Harpoon radius and cross section: response to gap, attraction, energy and mass

Model

An electron donor D with ionization energy IE collides with an acceptor A with electron affinity EA, counted positive for a bound anion. The gap is Δ = IE − EA > 0, and κ = e²/(4πε₀) = 14.40 eV Å. The results rest on three premises.

1. The partners are structureless and move classically, with reduced mass μ, separation R and centre-of-mass energy E.
2. Measured from the separated neutrals, the covalent curve (D + A) is V(R) = −C₆/R⁶ with C₆ > 0. The ionic curve (D⁺ + A⁻) is Δ − κ/R + V(R), with the same term V(R).
3. The pair approaches on the covalent curve. If it reaches the crossing of the curves, the electron jumps and reaction follows with probability 1. Otherwise there is no reaction.

Result

The curves cross at the harpoon radius

Rc = κ/Δ.  (1)

Let U = −V(Rc) = C₆/Rc⁶. For E ≥ 2U no centrifugal barrier outside Rc intervenes, and the cross section is

σ = πRc²[1 − V(Rc)/E] = πRc²(1 + U/E),  (2)

which tends to πRc² as U/E → 0. For E < 2U an outer barrier at Rb = (2C₆/E)^(1/6) > Rc controls the capture, and

σ = (3π/2)Rb².  (3)

For a Maxwell distribution at temperature T the rate constant is

k = v̄ πRc² G(x),  G(x) = (3/2)x^(1/3) γ(5/3, x) + (1 + 3x/2)e^(−x).  (4)

Here v̄ = [8k_BT/(πμ)]^(1/2), x = 2U/(k_BT), and γ(a, x) = ∫₀ˣ u^(a−1) e^(−u) du.

Define the response exponent S(y; p) = ∂ln y/∂ln p, with the other parameters fixed. Then

S(σ; Δ) = −2q,  S(σ; C₆) = (1 − q)/3,  S(σ; E) = −(1 − q)/3,  (5)

S(k; Δ) = −2w,  S(k; C₆) = (1 − w)/3,  S(k; T) = (1 + 2w)/6.  (6)

In these, q = (E − 2U)/(E + U) for E ≥ 2U, q = 0 for E < 2U, and w = e^(−x)/G(x). They obey 0 ≤ q < 1 and 0 < w < 1.

Question

A model pair of the Cs + Br₂ kind has the assumed parameters IE = 4.0 eV, EA = 1.5 eV and C₆ = 500 eV Å⁶. The donor mass is 133 amu and the acceptor mass 160 amu. All numbers below belong to this model. Take σ at E = 0.10 eV and k at T = 300 K. In which direction, and by how much, do they move under each separate change?

(a) EA is raised by 0.5 eV.
(b) The donor is excited electronically by an assumed 1.5 eV, with C₆ unchanged and the premises applied to the excited entrance curve.
(c) EA is lowered by 1.0 eV.
(d) C₆ is doubled.
(e) E is doubled for σ, and T for k.
(f) The acceptor mass is doubled.
(g) Change (a) is repeated for σ at E = 5 meV.

Prediction by reasoning

The reference pair has Rc = 5.76 Å and U = 13.7 meV, so (2) applies, with q = 0.639 and w = 0.241. Integrating (5) and (6) over ln p turns bounds on the exponents into bounds on finite changes.

(a) A smaller gap is paid for by the Coulomb attraction at a larger distance, so Rc, σ and k rise. The covalent attraction at the new crossing is weaker, so both σ and k gain less than the area πRc², which grows by a factor 1.56. Since q increases as Δ falls, the reference q gives a lower bound: σ grows by more than (Δ/Δ′)^(2q) = 1.33, where Δ′ is the new gap.

(b) Excitation lowers the energy needed to remove the electron, and so reduces Δ by the excitation energy. By the argument of (a), σ grows by a factor between 3.22 and 6.25, and k by a factor between 1 and 6.25.

(c) The crossing moves inward, and πRc² shrinks to 0.510 of its value. Both σ and k fall, but by less. Once Rc lies inside Rb, every pair that passes the barrier reaches the crossing, and σ stops falling.

(d) Rc stays fixed, while the stronger attraction draws in pairs from larger impact parameters. Equation (2) still applies, and σ rises by the fraction U/(E + U), or 12.0 %. By (6), k rises by a factor between 1 and 2^(1/3).

(e) A faster pair is deflected less, so σ falls by the fraction U/[2(E + U)], or 6.0 %. The higher mean speed outweighs this loss in k, because S(k; T) lies between 1/6 and 1/2. Thus k rises by a factor between 2^(1/6) and 2^(1/2).

(f) The mass enters neither (2) nor (3), so σ is unchanged. Through v̄, k falls as μ^(−1/2).

(g) The threshold 2U is 27.4 meV before the change and 7.18 meV after it. Both exceed E, so the outer barrier decides and σ does not respond.

Calculation

The reference values are σ₀ = 118 Å² and k₀ = 4.43 × 10⁻¹⁰ cm³/s. In the table, σ follows from (3) in case (c) and from (2) in the other cases; k follows from (4).

Case | Δ (eV) | Rc (Å) | 2U (meV) | σ/σ₀ | k/k₀
(a) | 2.0 | 7.20 | 7.18 | 1.42 | 1.23
(b) | 1.0 | 14.4 | 0.112 | 5.50 | 4.36
(c) | 3.5 | 4.11 | 206 | 0.857 | 0.960
(d) | 2.5 | 5.76 | 54.8 | 1.12 | 1.22
(e) | 2.5 | 5.76 | 27.4 | 0.940 | 1.22
(f) | 2.5 | 5.76 | 27.4 | 1 | 0.879

In case (g), equation (3) gives σ = 276 Å² before and after the change. Each entry has the predicted sign and lies within its bounds. In cases (a) to (c), k responds less than σ.

Widening the gap has a limited effect. At E = 0.10 eV, σ stays at 102 Å² for all Δ above κ/Rb = 3.10 eV. As Δ → ∞, x diverges and k decreases to v̄(3π/2)Γ(5/3)[2C₆/(k_BT)]^(1/3) = 4.25 × 10⁻¹⁰ cm³/s. This floor lies 4.0 % below k₀.

How closely do σ and k follow the area πRc² as the gap changes? The plot shows all three against Δ, each divided by its value at the reference gap of 2.5 eV, with C₆ = 500 eV Å⁶, E = 0.10 eV and T = 300 K held fixed. As the gap narrows, σ and k rise with the area, though by less; as it widens, the area keeps shrinking, while σ stays at 0.857 σ₀ once Rc lies inside Rb and k levels off at 0.960 k₀.

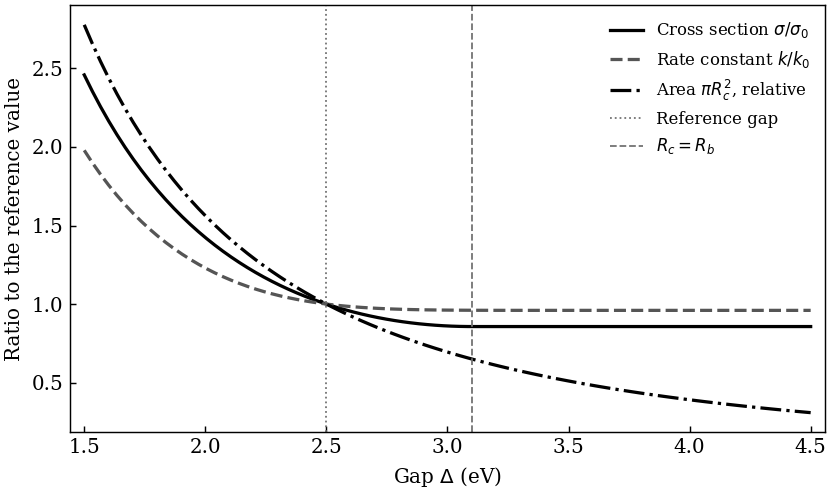

Proof

Equating the two curves cancels V(R) and leaves Δ = κ/R, which is (1).

At impact parameter b the radial kinetic energy is E − V(R) − Eb²/R². The pair reaches Rc if this is positive all the way in, that is, if

b² < B(R) = R²[1 − V(R)/E] = R² + C₆/(ER⁴)

for all R ≥ Rc. Hence σ is π times the least value of B on that range. The derivative

dB/dR = 2R[1 − 2C₆/(ER⁶)]

is negative below Rb and positive above it. If Rb ≤ Rc, which is equivalent to E ≥ 2U, the least value is B(Rc), giving (2). Otherwise it is B(Rb) = (3/2)Rb², giving (3). For b² = B(Rb), the effective potential V(R) + Eb²/R² has its maximum, of height E, at Rb; this is the outer barrier.

With u = E/(k_BT), the Maxwell weight is (2/√π)u^(1/2)e^(−u) du and the speed is (2k_BTu/μ)^(1/2). The average of speed times cross section is therefore

k = v̄ ∫₀^∞ σ u e^(−u) du.

The ratio σ/(πRc²) equals (3/2)(x/u)^(1/3) for u < x and 1 + x/(2u) for u ≥ x. The two ranges give the two terms of G in (4). The ratio exceeds 1 in both ranges, so G > 1 and 0 < w < 1.

For the exponents, write (2) as σ = πκ²/Δ² + πC₆Δ⁴/(Eκ⁴). The two terms make up the fractions E/(E + U) and U/(E + U) of σ. Thus S(σ; Δ) = (−2E + 4U)/(E + U) = −2q, and S(σ; C₆) = −S(σ; E) = U/(E + U) = (1 − q)/3. In (3), σ ∝ (C₆/E)^(1/3), which is (5) with q = 0.

Differentiating G gives

x dG/dx = (1/2)x^(1/3) γ(5/3, x) + (x/2)e^(−x) = (G − e^(−x))/3,

so d ln G/d ln x = (1 − w)/3. Since k ∝ T^(1/2)Δ^(−2)G(x) and x ∝ C₆Δ⁶/T, the exponents of k are −2 + 2(1 − w) for Δ, (1 − w)/3 for C₆, and 1/2 − (1 − w)/3 for T. These are (6).